Dear colleague,

One spring and one friction slider are enough to show how stress shifts the voltage of your amorphous Li$_x$Si film, and why plastic flow leaves a gap that slower cycling does not close.

**The model.** A thin film of uniform composition sits on a rigid substrate. Let $c$ be the moles of Li per unit reference volume, counted from a stress-free state. Insertion strains the film isotropically by $\Omega c/3$ in each direction, with constant partial molar volume $\Omega$. Strains are small, and tension is positive. The substrate fixes the in-plane strain, so the elastic part $e$ and the plastic part $p$ obey

$$e+p+\frac{\Omega c}{3}=0 .$$

The top surface is free, so the normal stress is zero and the in-plane stress is $\sigma=Me$. Here $M=E/(1-\nu)$, with Young's modulus $E$ and Poisson's ratio $\nu$ independent of $c$. The free energy per reference volume is

$$f=f_0(c)+Me^2 .$$

The slider holds $p$ fixed while $|\sigma|<Y$. At $|\sigma|=Y$ it flows at constant volume, with $Y$ independent of rate and composition.

**Stress and voltage.** Differentiating $f$ at fixed $p$, with $\partial e/\partial c=-\Omega/3$, gives

$$\mu=\mu_0(c)-\frac{2\Omega}{3}\sigma,\qquad \mu_0=\frac{df_0}{dc}.$$

I measure $V$ against Li metal, with one electron per Li and no kinetic overpotential, so $FV=\mu_{\rm Li}-\mu$. Hence

$$V=V_0(c)+\frac{2\Omega}{3F}\sigma .$$

Compression lowers the voltage and tension raises it.

The general Larché–Cahn statement follows in the same way. At fixed total and plastic strain, inserting $dc$ changes each principal elastic strain by $-\Omega\,dc/3$. The elastic energy therefore changes by $-\Omega\sigma_h\,dc$, where $\sigma_h$ is the mean of the three principal stresses, and $\mu=\mu_0-\Omega\sigma_h$. In the film the normal strain is free to change, but it does no work at zero normal stress. The principal stresses are $\sigma,\sigma,0$, so $\sigma_h=2\sigma/3$, and the model reproduces the general law.

**One cycle.** Start at the end of extraction, with the film flowing at $+Y$, and insert an amount $\Delta c$. At first $p$ is frozen and the stress falls by $M\Omega/3$ per unit of $c$. It reaches $-Y$ after

$$c_{\rm el}=\frac{6Y}{M\Omega},$$

and then stays there. Extraction mirrors this. If $\Delta c>2c_{\rm el}$, there is a middle range of composition in which both branches flow, and there

$$V_{\rm ext}-V_{\rm ins}=\frac{4\Omega Y}{3F}.$$

For numbers I take a model film with assumed $\Omega$ = 9 cm³/mol, $Y$ = 0.8 GPa and $M$ = 80 GPa, cycled over $\Delta c$ = 0.02 mol/cm³. The voltage then moves by 62.2 mV per GPa of film stress, and $c_{\rm el}$ is 0.00667 mol/cm³. The four corners of the loop, with $c$ counted from its lowest value in the cycle, are:

| Corner | $c$ (mol/cm³) | $\sigma$ (GPa) | $V-V_0$ (mV) |
|---|---|---|---|
| insertion starts | 0 | +0.8 | +49.7 |
| compressive flow starts | 0.00667 | −0.8 | −49.7 |
| extraction starts | 0.02 | −0.8 | −49.7 |
| tensile flow starts | 0.0133 | +0.8 | +49.7 |

The gap in the middle range is 99.5 mV.

Over what part of the cycle is the gap fully open? The plot shows $V-V_0$ on both branches against $c/\Delta c$, for $\Omega$ = 9 cm³/mol, $Y$ = 0.8 GPa, $M$ = 80 GPa and $\Delta c$ = 0.02 mol/cm³. The branches lie a constant 99.5 mV apart between the two marked compositions, and the gap closes linearly to zero towards either end of the cycle.

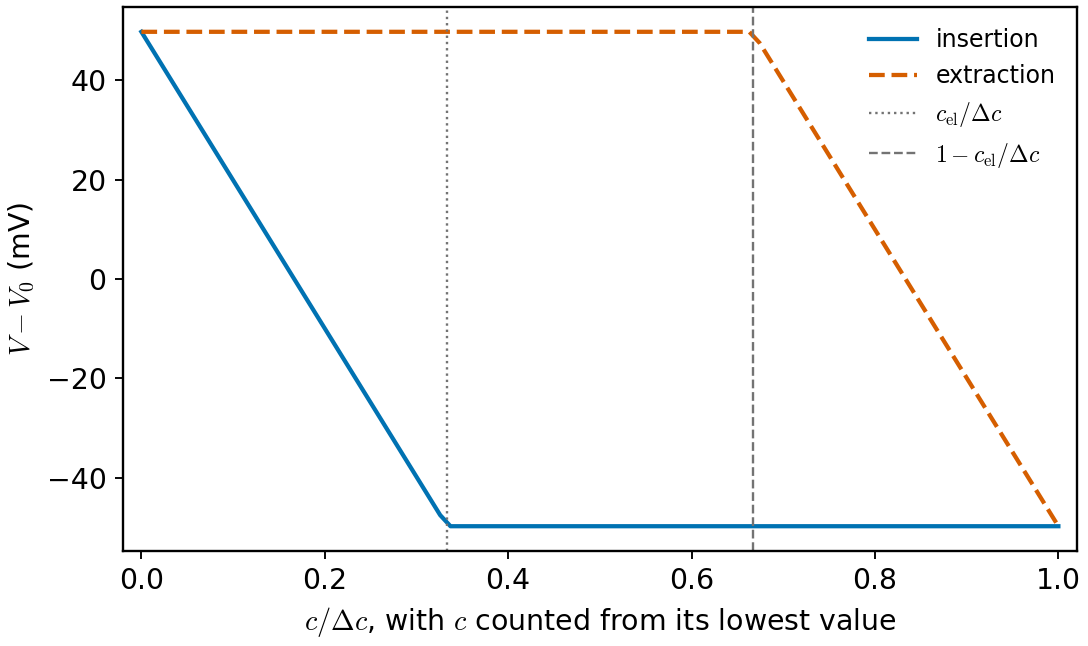

**Where the energy goes.** During flow $e$ is constant, so $dp=-\Omega\,dc/3$. The plastic work per volume is $2\sigma\,dp$, because two in-plane directions contribute. It is positive on both branches: $\sigma$ and $dp$ are both negative on insertion and both positive on extraction. Each branch flows over $\Delta c-c_{\rm el}$, so one cycle dissipates

$$W_p=\frac{4\Omega Y}{3}\,(\Delta c-c_{\rm el}).$$

The electrical loss is $F$ times the area between the two voltage curves. $V_0(c)$ cancels, leaving a parallelogram of height $4\Omega Y/(3F)$ and width $\Delta c-c_{\rm el}$. Its area times $F$ is $W_p$, here 128 J/cm³.

The choice of charge matters when you compare this with the gap. Divided by the charge passed during flow on one branch, $F(\Delta c-c_{\rm el})$, the plastic work equals the gap. Divided by the full insertion charge $F\Delta c$, it is

$$\frac{W_p}{F\Delta c}=\frac{4\Omega Y}{3F}\left(1-\frac{c_{\rm el}}{\Delta c}\right),$$

or 66.3 mV in this example. The two agree in the rigid-plastic limit $M\to\infty$, where $c_{\rm el}\to0$.

**What to look for.** No current or time enters the gap, so under these premises it survives at vanishing rate. If you record stress and voltage together, divide the gap by the stress difference between the branches at the same composition. The ratio is $2\Omega/(3F)$, which gives you $\Omega$ without knowing $M$ or $Y$ beforehand.